# Binding energy, size and polarizability

An electric field shifts an atom's electron cloud, and the polarizability $\alpha$ measures how readily. Here it is plotted against the cloud's mean square radius $\langle r^2\rangle$ for spherical one-electron ground states, with the binding potential held fixed as the field acts. The circle is exact hydrogen. The square is hydrogen in the local density approximation (LDA), whose level $\varepsilon$ is too shallow. The diamond is a model: hydrogen's exponential orbital, stretched until its level matches the LDA one.

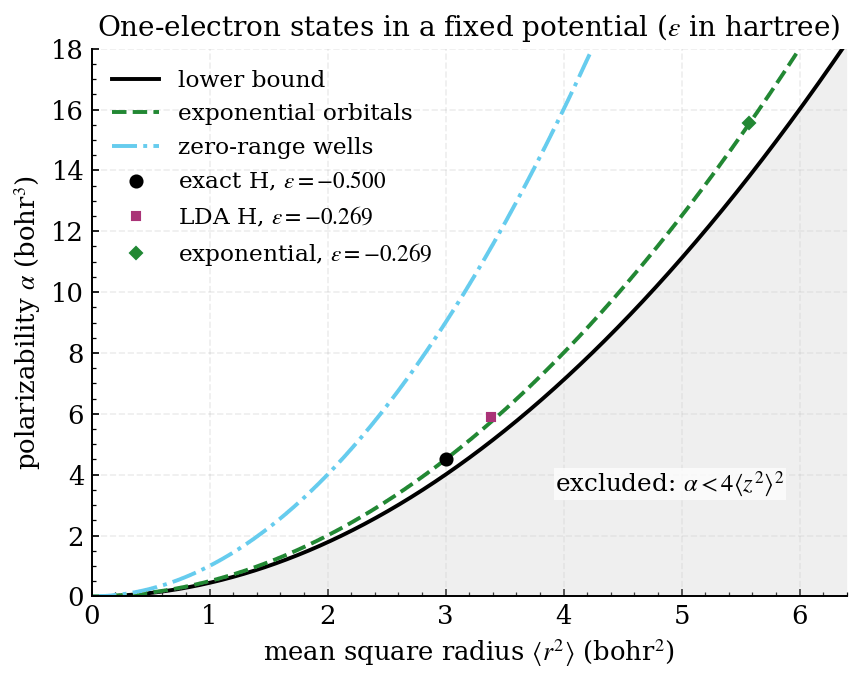

**Nilufar:** This shows that the level governs the polarizability. From circle to diamond the binding weakens, and $\alpha$ more than triples.

**Mateus:** I'd say it shows the effect of size. The diamond is also much further right.

**Nilufar:** Then that pair can't decide between us. What does size alone guarantee?

**Mateus:** The black curve: a minimum. A simple distortion of the orbital already gives that much response, and the true response can't be smaller.

**Nilufar:** A minimum isn't a value. Go up from $\langle r^2\rangle=3$ to the green curve, then to the blue one.

**Mateus:** The height doubles. Those are orbitals of different shape, so shape matters as well as size. Now for the level: compare the square with the diamond.

**Nilufar:** Same $\varepsilon$, yet the square sits down beside the circle. So the level doesn't fix $\alpha$. But how can a level rise that far while the orbital hardly grows?

**Mateus:** Where the electron mostly sits, the LDA error is nearly a constant added to the potential. A constant lifts the level and leaves the orbital alone. Only the uneven remainder changes the cloud.

**Nilufar:** Then size should predict the square. Its $\langle r^2\rangle$ is about 3.4 against 3.0, and $\alpha$ grows as the square of that along the green curve: $4.5\times(3.4/3.0)^2\approx5.8$.

**Mateus:** Check that against the square's height. It works because the LDA orbital has nearly kept hydrogen's shape. For a jump to the blue curve, it would fail.